# Radial field law under a flat needle-eye inductor

## Geometry, conventions and result

A flat one-turn inductor lies above a germanium melt. Its lower face is the annulus $a<r<b$ in the plane $z=0$, with the needle eye inside $r=a$. The melt surface lies at $z=-g(r)$, so $g(r)>0$ is the local gap. Five premises hold in both derivations.

1. The arrangement is axisymmetric: the slit of the turn is replaced by a closed ring, and the current flows azimuthally.
2. The inductor and the melt screen perfectly: the alternating field vanishes inside both, and its normal component vanishes on both surfaces.
3. The displacement current in the gap is neglected. With no conduction current there, $\nabla\times\mathbf H=0$ and $\nabla\cdot\mathbf B=0$, where $\mathbf B=\mu_0\mathbf H$.
4. The azimuthal field $H_\varphi$ is zero.
5. The gap $g$ is a smooth function of $r$.

The symbol $I$ denotes the current on the lower face of the inductor alone. Current on the upper face and on the edges is not counted. Currents and fields are peak amplitudes of sinusoidal quantities. Current is counted positive along $-\hat{\boldsymbol\varphi}$, which makes the radial field in the gap point outward.

The result to be derived is

$$
H(r)=\frac{I}{r\,g(r)\,J},\qquad J=\int_a^b\frac{dr}{r\,g(r)} .
$$

For a uniform gap, $J=\ln(b/a)/g$, and the law becomes

$$
H(r)=\frac{I}{r\ln(b/a)} .
$$

The gap height has then cancelled.

Both derivations need the link between field and current. At a perfectly screening surface with normal $\mathbf n$ pointing into the gap, the surface current density is $\mathbf K=\mathbf n\times\mathbf H$. On the lower face $\mathbf n=-\hat{\mathbf z}$, which gives $\mathbf K=-H_r\hat{\boldsymbol\varphi}$. Summing over the face yields

$$
I=\int_a^b H_r(r,0)\,dr .
$$

This is the current condition.

## First derivation: flux balance in a narrow gap

Let $\ell$ be the radial length over which $g$, $r$ and the field change by their own order, and let $g/\ell\ll1$. The first step is to show that $H_r$ is uniform across the gap to leading order.

The condition $\nabla\cdot\mathbf H=0$ reads

$$
\frac{\partial H_z}{\partial z}=-\frac1r\frac{\partial(rH_r)}{\partial r}.
$$

The right-hand side is of order $H_r/\ell$. Since $H_z=0$ at $z=0$, integration over a distance up to $g$ gives $H_z$ of order $(g/\ell)H_r$. The curl condition is

$$
\frac{\partial H_r}{\partial z}=\frac{\partial H_z}{\partial r},
$$

and its right-hand side is of order $(g/\ell^2)H_r$. Across the gap $H_r$ therefore changes by an amount of order $(g/\ell)^2H_r$. To leading order, $H_r(r,z)=H(r)$.

Next, integrate $\nabla\cdot\mathbf B=0$ over the part of the gap between two radii $r_1$ and $r_2$. No flux crosses the inductor face or the melt surface. The flux entering through the cylinder at $r_1$ must leave through the cylinder at $r_2$, so

$$
\Phi=2\pi r\int_{-g(r)}^{0}\mu_0H_r\,dz=2\pi\mu_0\,r\,g(r)\,H(r)
$$

has the same value at every radius. Solving for the field gives

$$
H(r)=\frac{\Phi}{2\pi\mu_0}\,\frac{1}{r\,g(r)} .
$$

The current condition fixes the remaining constant:

$$
I=\frac{\Phi}{2\pi\mu_0}\int_a^b\frac{dr}{r\,g(r)}=\frac{\Phi J}{2\pi\mu_0}.
$$

Hence $\Phi=2\pi\mu_0I/J$, and substitution gives

$$
H(r)=\frac{I}{r\,g(r)\,J}.
$$

## Second derivation: minimum of the magnetic energy

This route compares energies of trial fields and does not impose flux balance on them.

**The principle.** Since $\nabla\times\mathbf H=0$ and $H_\varphi=0$, the field has a single-valued potential, $\mathbf H=-\nabla\psi$. Let the vertical surfaces that close the gap at $r=a$ and $r=b$ be equipotentials. The current condition sets their difference, so one may take $\psi=I$ at $r=a$ and $\psi=0$ at $r=b$. For any smooth trial potential $\chi$ with these two edge values, define

$$
W[\chi]=\frac{\mu_0}{2}\int_V|\nabla\chi|^2\,dV,
$$

where $V$ is the gap volume. Write $\chi=\psi+\eta$, with $\eta=0$ on both edge surfaces. The cross term is

$$
\mu_0\int_V\nabla\psi\cdot\nabla\eta\,dV
=\mu_0\oint\eta\,\frac{\partial\psi}{\partial n}\,dS-\mu_0\int_V\eta\,\nabla^2\psi\,dV=0 .
$$

The surface term vanishes because $\eta=0$ on the edges and $\partial\psi/\partial n=0$ on the two screening surfaces. The volume term vanishes because $\nabla^2\psi=0$. Therefore

$$
W[\chi]=W[\psi]+W[\eta]\ge W[\psi],
$$

and the true potential minimises $W$.

**The minimum among radial potentials.** Take trial potentials $\chi(r)$ and set $h(r)=-d\chi/dr$. The edge values require $\int_a^bh\,dr=I$, and the energy is

$$
W[\chi]=\pi\mu_0\int_a^b r\,g\,h^2\,dr .
$$

The Cauchy–Schwarz inequality gives

$$
I^2=\left(\int_a^b\sqrt{rg}\,h\;\frac{1}{\sqrt{rg}}\,dr\right)^2
\le J\int_a^b r\,g\,h^2\,dr .
$$

Thus $W[\chi]\ge\pi\mu_0I^2/J$. Equality requires $\sqrt{rg}\,h$ to be proportional to $1/\sqrt{rg}$, that is, $h=C/(rg)$. The constraint gives $C=I/J$, and the minimiser is

$$
h(r)=\frac{I}{r\,g(r)\,J}.
$$

This is the radial field law. The constancy of $rgh$, which the first derivation obtained from flux balance, appears here as the condition for the minimum.

**Distance from the true field.** The restriction to radial potentials can be assessed with a lower bound on $W[\psi]$. Consider the comparison field

$$
b_r=\frac{\Phi_b}{2\pi r g},\qquad b_z=\frac{z\,g'}{g}\,b_r,
$$

where $g'=dg/dr$ and $\Phi_b$ is any nonzero constant. It is divergence-free, because

$$
\frac1r\frac{\partial(rb_r)}{\partial r}=-\frac{\Phi_b\,g'}{2\pi r g^2}=-\frac{\partial b_z}{\partial z}.
$$

It has $b_z=0$ at $z=0$ and $b_z=-g'b_r$ at $z=-g$, so it is tangential to both screening surfaces. Its flux through each cylinder is $\Phi_b$. Integration by parts then gives

$$
\int_V\mathbf b\cdot\mathbf H\,dV=-\oint\psi\,\mathbf b\cdot d\mathbf S=I\Phi_b .
$$

Integrating $b_r^2+b_z^2$ over $z$ and the azimuth gives

$$
\int_V b^2\,dV=\frac{\Phi_b^2}{2\pi}J_*,\qquad
J_*=\int_a^b\frac{1+g'^2/3}{r\,g}\,dr .
$$

By the Cauchy–Schwarz inequality, $(I\Phi_b)^2\le\int_V b^2dV\int_V H^2dV$. Hence

$$
\frac{\pi\mu_0I^2}{J_*}\le W[\psi]\le\frac{\pi\mu_0I^2}{J}.
$$

For the minimising radial potential, $W[\eta]=W[\chi]-W[\psi]$ measures the squared difference between the law and the true field. It follows that

$$
\frac{\int_V|\mathbf H_{\rm law}-\mathbf H|^2dV}{\int_V|\mathbf H_{\rm law}|^2dV}\le1-\frac{J}{J_*}.
$$

For a uniform gap $g'=0$, so $J_*=J$ and the law is the true field under the stated edge conditions. For a constant slope $g'=s$, the right-hand side is $s^2/(3+s^2)$.

## What each route assumes

Both routes use the five common premises and the current condition. They differ in the following points.

| | Flux balance | Minimum energy |
|---|---|---|
| Field across the gap | $g/\ell\ll1$, so that $H_r$ is uniform in $z$ to leading order | Radial trial potentials; the relative squared error of the minimiser is at most $1-J/J_*$ |
| Edges | The leading-order radial field extends from $a$ to $b$ | The vertical surfaces at $a$ and $b$ are equipotentials |
| Use of $\nabla\cdot\mathbf B=0$ | Applied directly as a flux balance | Used to prove the energy principle, not imposed on the trial fields |
| Origin of $1/(rg)$ | The same flux crosses every cylinder | Equality in the Cauchy–Schwarz inequality |

## Heating and magnetic pressure

Let the melt have uniform conductivity $\sigma$ and the permeability $\mu_0$, and let the angular frequency be $\omega$. Heating is evaluated to leading order in a small skin depth

$$
\delta=\sqrt{\frac{2}{\omega\mu_0\sigma}} ,
$$

with the surface field taken from the perfectly screening limit. The skin depth is small compared with the gap and with the radius of curvature of the surface, so the field below the surface is treated as planar. With time factor $e^{i\omega t}$ and depth $\zeta$, the diffusion equation $d^2H/d\zeta^2=i\omega\mu_0\sigma H$ has the decaying solution

$$
H(r,\zeta)=H(r)\,e^{-(1+i)\zeta/\delta}.
$$

The current density has the complex amplitude $j=(1+i)H(r,\zeta)/\delta$, counted positive along $+\hat{\boldsymbol\varphi}$. The time-averaged heat input per unit surface area is

$$
q=\int_0^\infty\frac{|j|^2}{2\sigma}\,d\zeta=\frac{H(r)^2}{2\sigma\delta}.
$$

The time-averaged force per unit area, directed into the melt, is

$$
p=\frac{\mu_0}{2}\int_0^\infty{\rm Re}\,(jH^*)\,d\zeta=\frac{\mu_0H(r)^2}{4}.
$$

Both quantities are proportional to $1/(r^2g^2)$. For a uniform gap they fall as $1/r^2$:

$$
q=\frac{I^2}{2\sigma\delta\,r^2\ln^2(b/a)},\qquad
p=\frac{\mu_0I^2}{4r^2\ln^2(b/a)} .
$$

The power absorbed under the inductor follows by integration over the annulus:

$$
P=\int_a^b2\pi r\,q\,dr=\frac{\pi I^2}{\sigma\delta\ln(b/a)} .
$$

The power per radial interval, $2\pi rq$, varies as $1/r$. Half of $P$ is therefore absorbed between $a$ and $\sqrt{ab}$.

## A model germanium melt

Take $a=$ 15 mm, $b=$ 60 mm, a gap-side current of 1000 A and a frequency of 3 × 10⁶ Hz. The melt is a model conductor with an assumed conductivity of 1.5 × 10⁶ S/m, so the heating values below belong to the model. The skin depth is 0.237 mm, less than a tenth of the 3 mm gap at the inner edge.

Two gap shapes are compared. The first is uniform. The second has the same inner gap $g_a$ and widens linearly, $g=g_a+s(r-a)$ with $s=$ 0.05. For $g_a\ne sa$, partial fractions give

$$
J=\frac{1}{g_a-sa}\,\ln\frac{b\,g_a}{a\,g_b},\qquad g_b=g_a+s(b-a).
$$

| $r$ (mm) | $H$, uniform (A/mm) | $q$, uniform (W/cm²) | $p$, uniform (Pa) | $H$, widening (A/mm) |
|---|---|---|---|---|
| 15 | 48.1 | 325 | 727 | 60.5 |
| 30 | 24.0 | 81.2 | 182 | 24.2 |
| 60 | 12.0 | 20.3 | 45.4 | 8.64 |

Under the uniform gap the melt absorbs 6370 W. The heat input at the inner edge is 16 times that at the outer edge. In the widening gap this ratio becomes $(bg_b/ag_a)^2=$ 49.

The widening gap raises the field at the inner edge and lowers it at the outer edge at fixed $I$. This follows from $g_a\le g\le g_b$, which implies $g_aJ\le\ln(b/a)\le g_bJ$. The energy bound limits the root-mean-square difference between the law and the true field in the widening gap to 2.89 percent of the root-mean-square field given by the law, under the stated edge conditions.

Radius $r$ runs from the inner to the outer edge of the inductor face in the plot of $H(r)$ for both gap shapes, with $I=$ 1000 A, $g_a=$ 3 mm and, for the widening gap, $s=$ 0.05 held fixed. The field in the widening gap starts higher and falls more steeply, and the two curves cross at $r=$ 30.5 mm.

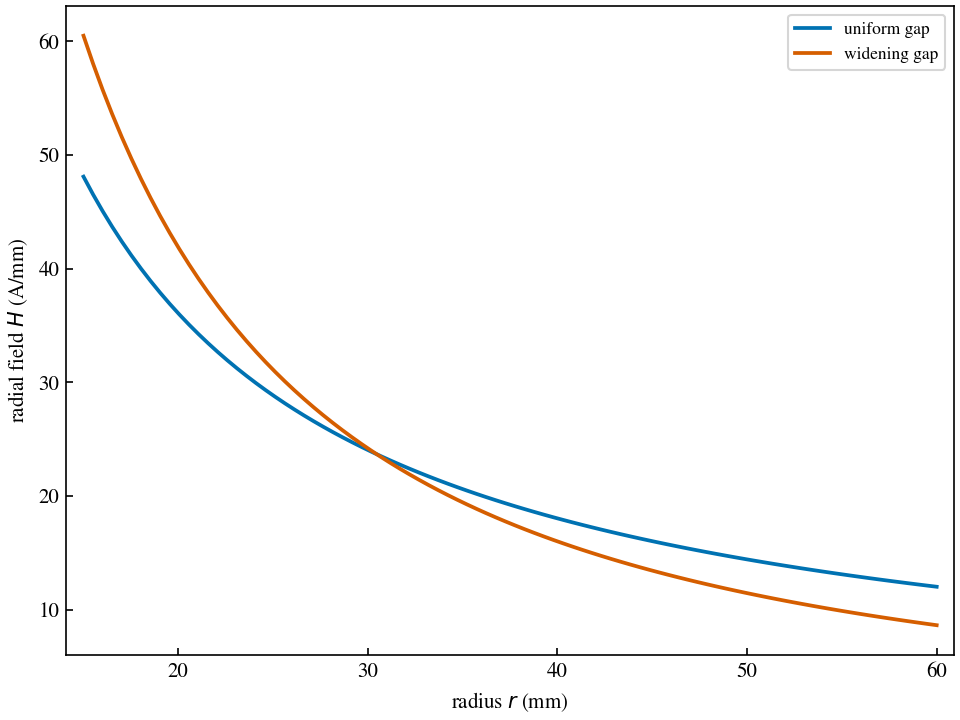

